# Ellipsometric thickness period of a transparent film

**Conventions.** I treat a flat, homogeneous, isotropic film of thickness $d$ and real index $n$. The ambient above it is transparent with index $n_a$. The substrate below is homogeneous, isotropic and passive, with $N_s=n_s-ik_s$. The light is a monochromatic plane wave of vacuum wavelength $\lambda$ with time factor $e^{+i\omega t}$. The angle of incidence $\phi$ is measured inside the ambient, with $0\le\phi<\pi/2$, and I require $n>n_a\sin\phi$.

For each medium $j$ with index $N_j$ I write

$$q_j=\sqrt{N_j^2-n_a^2\sin^2\phi},\qquad \mathrm{Re}\,q_j\ge 0,\quad \mathrm{Im}\,q_j\le 0 .$$

The labels are 0 for the ambient, 1 for the film and 2 for the substrate. The Fresnel coefficients for light going from $i$ to $j$ are

$$r_{ij}^{s}=\frac{q_i-q_j}{q_i+q_j},\qquad r_{ij}^{p}=\frac{N_j^2q_i-N_i^2q_j}{N_j^2q_i+N_i^2q_j}.$$

The ellipsometric angles are defined by $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$, where $r_s\neq0$ and $\Delta$ counts modulo $2\pi$.

## Problem 1: the phase of one round trip

*By what phase does a wave that crosses the film down and up once lag behind the wave reflected at the top surface? Leave out the phases of the Fresnel coefficients.*

**Solution.** Let $\theta$ be the angle of refraction in the film. The film wave covers the distance $2d/\cos\theta$, which is an optical path of $2nd/\cos\theta$. It emerges displaced by $2d\tan\theta$ along the surface. Up to the common wavefront, the directly reflected wave has therefore covered the optical path $2n_ad\tan\theta\sin\phi$ in the ambient.

Snell's law, $n_a\sin\phi=n\sin\theta$, turns the difference into

$$\frac{2nd}{\cos\theta}-2nd\,\frac{\sin^2\theta}{\cos\theta}=2nd\cos\theta .$$

The same law gives $n\cos\theta=\sqrt{n^2-n_a^2\sin^2\phi}=q_1$. The lag is

$$2\beta=\frac{4\pi d}{\lambda}\sqrt{n^2-n_a^2\sin^2\phi}.$$

The ambient enters through the product $n_a\sin\phi$. With my time factor, one round trip multiplies the amplitude by $X=e^{-2i\beta}$, and $|X|=1$ because $q_1$ is real.

## Problem 2: all round trips together

*Sum the multiply reflected waves for one polarisation.*

**Solution.** I abbreviate $a=r_{01}$ and $b=r_{12}$. The Stokes relations for the lossless upper interface are $r_{10}=-a$ and $t_{01}t_{10}=1-a^2$. The wave with $m+1$ round trips has been reflected $m+1$ times at the bottom and $m$ times at the top from inside, so

$$r=a+(1-a^2)\,bX\sum_{m=0}^{\infty}(-abX)^m .$$

Here $|a|<1$, since $q_0$ and $q_1$ are positive, and $|b|\le1$, since the substrate is passive. The geometric series converges and gives

$$r=a+\frac{(1-a^2)bX}{1+abX}=\frac{a+bX}{1+abX}.$$

As a check I set $d=0$, so $X=1$. Inserting the Fresnel coefficients gives $(a+b)/(1+ab)=r_{02}$, the reflection of the bare substrate in the same ambient.

## Problem 3: the period, and what one reading fixes

*Find the thickness step after which $\Psi$ and $\Delta$ repeat. Then decide which thicknesses share one given reading, with all indices, $\lambda$ and $\phi$ known.*

**Solution.** Both polarisations have the same $X$, so

$$\rho=\frac{(a_p+b_pX)(1+a_sb_sX)}{(1+a_pb_pX)(a_s+b_sX)} .$$

The coefficients $a$ and $b$ do not contain $d$. The thickness enters through $X$ alone, and $X$ returns to its value when $2\beta$ grows by $2\pi$. The step is

$$\boxed{D=\frac{\lambda}{2\sqrt{n^2-n_a^2\sin^2\phi}}}$$

Hence $\rho(d+D)=\rho(d)$ for every $d\ge0$, and no reading can separate $d$ from $d+mD$ with integer $m$.

The converse needs a second look, because two different values of $X$ could give the same $\rho$. Clearing the fractions, I get $A_2X^2+A_1X+A_0=0$ with

$$A_2=b_pb_s(a_s-\rho a_p),\qquad A_0=a_p-\rho a_s,$$
$$A_1=b_p+a_pa_sb_s-\rho\,(b_s+a_pb_pa_s).$$

Let $X_1$ be the root that belongs to the true thickness. For $A_2\ne0$ the other root is

$$X_2=\frac{A_0}{A_2X_1}.$$

A real thickness needs $|X|=1$, and a reading needs $r_s\ne0$, hence $a_s+b_sX\ne0$. I call a root admissible if it meets both conditions, as $X_1$ does. This leaves three cases:

- If the coefficients do not all vanish and $X_1$ is the only admissible root, the reading fixes $d$ modulo $D$. This covers $|X_2|\neq1$, the double root $X_2=X_1$, and $A_2=0$ with $A_1\ne0$, where the equation is linear and has no second root.
- If the coefficients do not all vanish and $X_2\ne X_1$ is admissible too, two families of thickness, each with spacing $D$, share the reading.
- If all three coefficients vanish, the reading says nothing about $d$. This happens at $\phi=0$, where $a_p=-a_s$ and $b_p=-b_s$ make $\rho=-1$ for every thickness.

So one reading fixes $d$ at best modulo $D$, and the three cases tell me whether it does.

## Problem 4: from vacuum to a liquid

*How does $D$ change when the vacuum above the film is replaced by a liquid with $n_a>1$? Compare (a) equal angles $\phi>0$ at the film and (b) a beam that enters the liquid from vacuum through a flat surface parallel to the film.*

**Solution.** (a) In vacuum, $n_a=1$ and

$$D_{\rm vac}=\frac{\lambda}{2\sqrt{n^2-\sin^2\phi}} .$$

At the same $\phi$ the liquid raises $n_a\sin\phi$. The root becomes smaller and the period longer:

$$\frac{D}{D_{\rm vac}}=\sqrt{\frac{n^2-\sin^2\phi}{n^2-n_a^2\sin^2\phi}}>1 .$$

(b) If the beam meets the liquid surface at the angle $\phi_{\rm out}$, Snell's law gives $n_a\sin\phi=\sin\phi_{\rm out}$. Then

$$D=\frac{\lambda}{2\sqrt{n^2-\sin^2\phi_{\rm out}}},$$

which is the vacuum formula with the outer angle. Before I insert a number I must therefore know in which medium the angle was measured.

## Problem 5: oxide thinned in a wet etch

*A model SiO2 film on an absorbing substrate is thinned in an aqueous bath. The starting thickness is 1000 nm, the wavelength 633 nm, and the angle in the liquid 70°. The beam passes isotropic windows at normal incidence, so they change neither its direction nor $\rho$. I assume indices of 1.46 for the film and 1.33 for the bath, and a substrate with assumed $n_s=$ 3.9 and $k_s=$ 0.02. The etch rate is taken as constant. The starting reading first returns after 4000 s. Find the remaining thickness, the etch rate and the time still needed to clear the film.*

**Solution.** *The period.* The boxed formula gives $D=$ 419 nm. The vacuum formula at the same angle would give 283 nm.

*Is the first return one full period?* For the starting film the second root of the quadratic has $|X_2|=$ 7.03. It lies off the unit circle, so the thicknesses with the starting reading are spaced by $D$, with none in between. The first return therefore means a loss of exactly one $D$.

I check this by evaluating $\rho$ along the etch, with $\Delta$ quoted between $-\pi$ and $\pi$ and converted to degrees:

| Thickness removed | $d$ (nm) | $\Psi$ (°) | $\Delta$ (°) |
|---|---|---|---|
| 0 | 1000 | 29.09 | 133.58 |
| $D/2$ | 790.3 | 9.35 | -105.54 |
| $D$ | 580.6 | 29.09 | 133.58 |
| $2D$ | 161.3 | 29.09 | 133.58 |

The first, third and fourth rows agree, while the half-period row differs.

*The etch.* At the first return the remaining thickness is

$$d_1=d_0-D,$$

which is 581 nm. With $t_1$ the time of the first return, the rate is $v=D/t_1=$ 0.105 nm/s. The time still needed is

$$t_{\rm clear}=\frac{d_0-D}{v}=t_1\left(\frac{d_0}{D}-1\right),$$

which gives 5538 s.

*The cost of the wrong ambient.* Had I used $D_{\rm vac}$ with the angle in the liquid, I would have found 717 nm remaining and a further etch time of 1.012 × 10⁴ s. Both are too large, because too short a period understates the oxide already removed.

How does the error in the period depend on the angle of incidence? The plot shows $D$ in the bath with $n_a=$ 1.33 and $D_{\rm vac}$ at the same $\phi$, for fixed $\lambda=$ 633 nm and $n=$ 1.46. The two periods agree at normal incidence and move apart as $\phi$ grows, so the wrong ambient costs most at large angles.

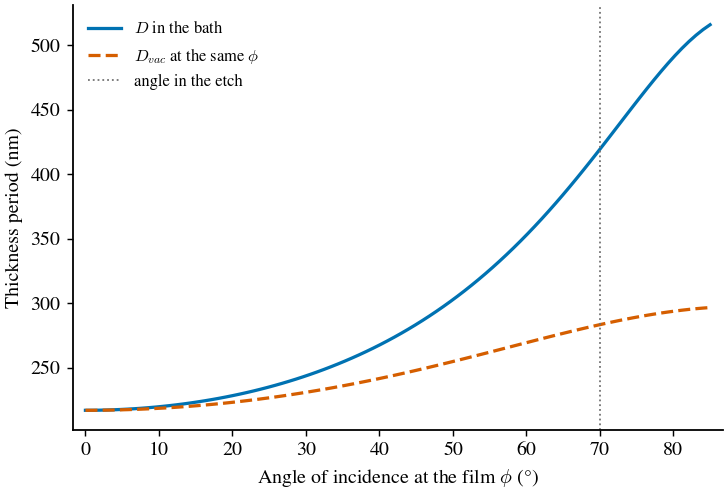

*The ambiguity.* Since $2D<d_0<3D$, the starting reading returns twice before the film is gone. A single reading of this value, taken at an unknown moment of the etch, leaves the three thicknesses 1000, 581 and 161 nm. Counting the returns from the known start selects one of them. These numbers belong to the model with its assumed indices; the period itself does not depend on the substrate.